# Sphere-packing bound for single-error rank modulation

## Statement

Let $n\ge 2$ memory cells store data by the order of their charges. One error exchanges two cells that hold neighbouring ranks in this order. If a code $C$ allows every pattern of zero or one such error to be corrected, then

$$
|C|\;\le\;\frac{n!}{n}\;=\;(n-1)! .
$$

The denominator $n$ is the size of a Kendall ball of radius one: the stored order itself and the $n-1$ orders that one exchange can produce.

For a group of 10 cells in one layer of a 3D NAND array, the cells have 3.63 × 10⁶ orders, and a single-error-correcting code has at most 362880 codewords. In bits, the ceiling falls from 21.8 without correction to 18.5 with it.

## Conventions

**Orders.** The cells carry fixed labels $1,\dots,n$, and their charges are all different. An order is written

$$
\sigma=(\sigma(1),\sigma(2),\dots,\sigma(n)),
$$

where $\sigma(1)$ is the label of the cell with the most stored charge and $\sigma(n)$ the label of the cell with the least. There are $N=n!$ orders. "Charge" means the amount of stored electronic charge, counted as positive.

**Errors.** For $1\le i\le n-1$, let $\sigma s_i$ be the order obtained from $\sigma$ by exchanging the entries in positions $i$ and $i+1$. One error replaces $\sigma$ by one of the orders $\sigma s_i$. "Neighbouring" refers to rank, not to the place of a cell in the layer. The highest and the lowest rank do not count as neighbours when $n\ge3$.

A cell that loses charge and thereby falls below the next cell in the order causes one error. If it falls below two cells, the order $(a,b,c)$ of the three becomes $(b,c,a)$. Three positions have changed, whereas one exchange changes two, so this event is not a single error. It is two: first $a$ and $b$ change places, then $a$ and $c$.

**Distance.** The Kendall distance $d(\sigma,\tau)$ is the least number of neighbouring exchanges that turns $\sigma$ into $\tau$. Each exchange undoes itself, so $d(\sigma,\tau)=d(\tau,\sigma)$. The ball of radius one around $\sigma$ is

$$
B(\sigma)=\{\sigma,\ \sigma s_1,\ \dots,\ \sigma s_{n-1}\}.
$$

**Codes.** A code $C$ is a nonempty set of orders, and $m=|C|$. Different messages are stored as different codewords. The decoder receives the order that is read, and nothing else. The code is single-error-correcting if some decoder returns the stored codeword $\sigma$ whenever the order read lies in $B(\sigma)$.

## First derivation: sets of read orders

This route follows the decoder and counts the orders that it must assign to each codeword.

**Step 1: a codeword has $n$ possible read orders.** The order $\sigma s_i$ differs from $\sigma$, because the labels in positions $i$ and $i+1$ are different and have been exchanged. The first position at which $\sigma s_i$ differs from $\sigma$ is position $i$. Hence $\sigma s_i$ and $\sigma s_j$ are different orders when $i\ne j$. The $n-1$ possible errors therefore give $n-1$ different results, none of which equals $\sigma$, and

$$
|B(\sigma)|=1+(n-1)=n .
$$

**Step 2: the decoder separates these sets.** Let $D$ be a decoder that corrects one error. For each codeword $\sigma$, let

$$
D^{-1}(\sigma)=\{\rho:\ D(\rho)=\sigma\}
$$

be the set of read orders that $D$ decodes to $\sigma$. Correct decoding requires $D(\rho)=\sigma$ for each $\rho\in B(\sigma)$, so

$$
B(\sigma)\subseteq D^{-1}(\sigma).
$$

The decoder returns one result for each read order. The sets $D^{-1}(\sigma)$ for different codewords thus have no common member.

**Step 3: all sets must fit into the $n!$ orders.** Adding their sizes gives

$$
n!\;\ge\;\sum_{\sigma\in C}|D^{-1}(\sigma)|\;\ge\;\sum_{\sigma\in C}|B(\sigma)|\;=\;nm .
$$

Division by $n$ yields

$$
m\le \frac{n!}{n}=(n-1)! .
$$

This proves the bound. $\square$

**Equality.** If $m=(n-1)!$, the balls around the codewords contain $nm=n!$ orders in total. They are disjoint, so each order lies in one and no more than one of them. Conversely, if the balls are disjoint and cover all orders, then $nm=n!$. A code that reaches the bound is therefore a partition of the set of orders into balls of radius one.

## Second derivation: a quadratic form and its spectrum

This route uses no decoder regions and adds no ball sizes. It evaluates one quadratic form twice: once from the distances between codewords, and once from the eigenvalues of a matrix.

**Step 1: distances between codewords.** Two different codewords $\sigma,\tau$ of a single-error-correcting code satisfy $d(\sigma,\tau)\ge3$. The two smaller values are excluded as follows.

- If $d(\sigma,\tau)=1$, the read order $\tau$ can come from $\sigma$ with one error or from $\tau$ with none. No decoder can return both codewords.
- If $d(\sigma,\tau)=2$, there is an order $\rho$ that is one exchange away from each of them. The read order $\rho$ can come from either codeword with one error, and again no decoder can return both.

**Step 2: the matrix of errors.** Number the $N=n!$ orders and define the $N\times N$ matrix $A$ by

$$
A_{\sigma\tau}=
\begin{cases}
1,& d(\sigma,\tau)=1,\\
0,& \text{otherwise.}
\end{cases}
$$

The matrix is real and symmetric, because $d$ is symmetric. Its diagonal is zero. Each row contains $n-1$ ones, one for each position $i$ at which an exchange can be made; different positions give different orders, since the first altered position identifies $i$.

Let $M=I+A$, where $I$ is the unit matrix, and let $\mathbf 1$ be the column of $N$ ones. Each row of $M$ has the sum $n$, so

$$
M\mathbf 1=n\mathbf 1 .
$$

**Step 3: the quadratic form from the code.** Let $x$ be the column with $x_\sigma=1$ for $\sigma\in C$ and $x_\sigma=0$ otherwise. Then

$$
x^{\mathsf T}M^2x=x^{\mathsf T}x+2\,x^{\mathsf T}Ax+x^{\mathsf T}A^2x .
$$

The three terms follow from Step 1.

- $x^{\mathsf T}x=m$, the number of codewords.
- $x^{\mathsf T}Ax$ is the number of ordered pairs of codewords at distance 1. It is zero.
- The entry $(A^2)_{\sigma\tau}$ is the number of orders $\rho$ that are one exchange away from both $\sigma$ and $\tau$. For two different codewords it is zero, since such a $\rho$ would give $d(\sigma,\tau)\le2$. For $\sigma=\tau$ it is $n-1$. Hence $x^{\mathsf T}A^2x=(n-1)m$.

The sum is

$$
x^{\mathsf T}M^2x=m+0+(n-1)m=nm .
$$

**Step 4: the same form from the spectrum.** The unit vector $u_0=\mathbf 1/\sqrt N$ is an eigenvector of $M$ with eigenvalue $\mu_0=n$. Since $M$ is real and symmetric, the spectral theorem supplies further eigenvectors $u_1,\dots,u_{N-1}$ with real eigenvalues $\mu_1,\dots,\mu_{N-1}$ such that all $u_j$ together form an orthonormal basis. Expand the code vector in this basis:

$$
x=\sum_{j=0}^{N-1}a_ju_j,\qquad a_j=u_j^{\mathsf T}x,\qquad a_0=\frac{m}{\sqrt N}.
$$

The quadratic form becomes

$$
x^{\mathsf T}M^2x=\sum_{j=0}^{N-1}\mu_j^2a_j^2
=\frac{n^2m^2}{N}+\sum_{j=1}^{N-1}\mu_j^2a_j^2 .
$$

Each term of the remaining sum is a square of a real number and so is not negative. Therefore

$$
x^{\mathsf T}M^2x\ge\frac{n^2m^2}{N}.
$$

**Step 5: comparison.** Steps 3 and 4 together give

$$
nm\ge\frac{n^2m^2}{N}.
$$

Since $m>0$, division by $nm$ leaves $1\ge nm/N$, or

$$
m\le\frac Nn=\frac{n!}{n}=(n-1)! .
$$

This proves the bound a second time. $\square$

**The slack.** The spectral form also says what a code below the bound leaves over. Let $U=N-nm$. Then

$$
\sum_{j=1}^{N-1}\mu_j^2a_j^2
=nm-\frac{n^2m^2}{N}
=\frac{nm\,U}{N}.
$$

The left side vanishes when $\mu_ja_j=0$ for all $j\ge1$, and in no other case. The vector $Mx$ then has no component besides the one along $u_0$, and

$$
Mx=na_0u_0=\frac{nm}{N}\mathbf 1=\mathbf 1 .
$$

The component $(Mx)_\rho$ is the number of codewords from which $\rho$ can be read with at most one error. At equality this number is 1 for every $\rho$, which is the partition found by the first route.

## A case that reaches the bound

For $n=3$ the bound is $2!=2$. The six orders form a closed chain in which each step is one neighbouring exchange:

$$
123\to213\to231\to321\to312\to132\to123 .
$$

Here $123$ abbreviates $(1,2,3)$. Take the code $C=\{123,321\}$. Its balls are

$$
B(123)=\{123,213,132\},\qquad B(321)=\{321,231,312\}.
$$

They are disjoint and contain all six orders. The code corrects one error and has two codewords, so the bound is attained.

The second route gives the same result in numbers. On a closed chain of six members, $M$ has the eigenvalues $1+2\cos(2\pi k/6)$ for $k=0,\dots,5$, which are $3,2,0,-1,0,2$. The two codewords lie opposite each other on the chain, so $x$ is unchanged by a shift of three places. A component with index $k$ is multiplied by $(-1)^k$ under this shift; the components with odd $k$ therefore vanish. The remaining ones have $k=0,2,4$ and eigenvalues $3,0,0$. The sum over $j\ge1$ in the slack formula is then zero, as equality demands. Directly, $nm=6$ and $n^2m^2/N=9\cdot4/6=6$.

## The ten-cell group

Let the group consist of 10 cells in a single layer, read as one order. The result gives the following ceilings.

| Quantity | Formula | Value |
|---|---|---|
| Orders | $n!$ | 3.63 × 10⁶ |
| Read orders per codeword | $n$ | 10 |
| Codewords, at most | $(n-1)!$ | 362880 |
| Bits without correction | $\log_2 n!$ | 21.79 |
| Bits with correction, at most | $\log_2 (n-1)!$ | 18.47 |
| Bits given up, at least | $\log_2 n$ | 3.322 |
| Bits per cell with correction, at most | $\tfrac1n\log_2(n-1)!$ | 1.85 |

**Whole binary words.** If the group must store every binary word of a fixed length $b$, it needs $2^b$ codewords, and the bound requires $2^b\le(n-1)!$. The largest length that satisfies this condition is 18 bits. The bound does not assert that a code of this length exists; it excludes all greater lengths.

The failure at the next length can be seen directly. A set of $2^b$ orders with $b$ equal to 19 has 524288 members. Their balls contain $n2^b$ entries in total, counted with repetition, spread over $n!$ orders. The mean number of codewords per read order is

$$
\frac{n\,2^b}{n!},
$$

which equals 1.44. This mean exceeds 1, so at least one read order can come from two different codewords with at most one error each. Whatever the decoder returns for that order, it is wrong for one of the two.

**One group or two.** Divide the same cells into two groups of 5, and code each group by itself against one error. The order between cells of different groups then carries no data. The bound applies to each group, so the pair has at most

$$
\left[\left(\tfrac n2-1\right)!\right]^2
$$

combinations of codewords. This is 576, or 9.17 bits, compared with the ceiling of 18.5 bits for the undivided group. In return, the divided arrangement corrects one error in each half at the same time, whereas the undivided code is required to correct one error in all. The comparison concerns the two ceilings, not particular codes.

Dividing the cells into two equal groups lowers the ceiling by more than single-error correction of the undivided group does, and the gap between one group and two widens as $n$ grows. The plot shows the three ceilings in bits against the number of cells $n$; the smooth curves, drawn with the gamma function in place of the factorials, have meaning here only at even $n$. At the marked size of 10 cells, correction in one group costs at least 3.32 bits, and the division lowers the ceiling by a further 9.30 bits.

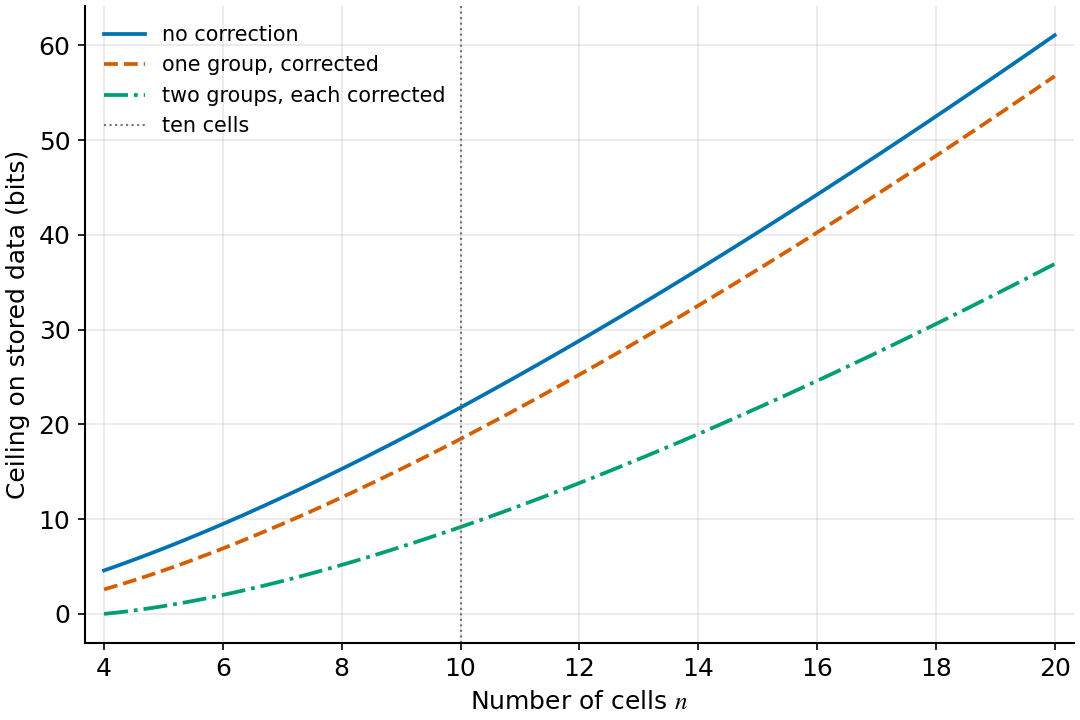

## What each route assumes

**Premises of both routes.** The charges have a strict order, the decoder receives this order alone, and each of the $n-1$ neighbouring exchanges must be correctable, as must the case without error. No probability is assigned to the errors. The physical cause of an exchange does not enter, nor do the charge differences between the cells.

The list of errors fixes the denominator. If the highest and lowest ranks also counted as neighbours, then for $n\ge3$ there would be one further exchange with a new result. Each codeword would have $n+1$ possible read orders, and Step 3 of the first route would give $m\le n!/(n+1)$.

**The first route** assumes that the decoder is a function of the read order and that each codeword has $n$ different possible read orders. It needs this count at the codewords; what errors would do to orders outside the code plays no part. Nor does it need errors to be reversible. If each codeword had at least $r$ possible read orders, the same addition would give $m\le n!/r$.

**The second route** assumes that different codewords are at least three exchanges apart, which its Step 1 derives from correctability. It further uses two properties of the error matrix on the whole set of orders: symmetry, because an exchange undoes itself, and equal row sums, because every order admits $n-1$ exchanges. Symmetry supplies the orthonormal eigenvectors, and equal row sums make $\mathbf 1$ one of them. The inequality then comes from dropping squares, not from fitting disjoint sets into a finite set.

The first route thus asks less of the error process. The second asks for more symmetry and returns, besides the bound, the spectral expression for the slack.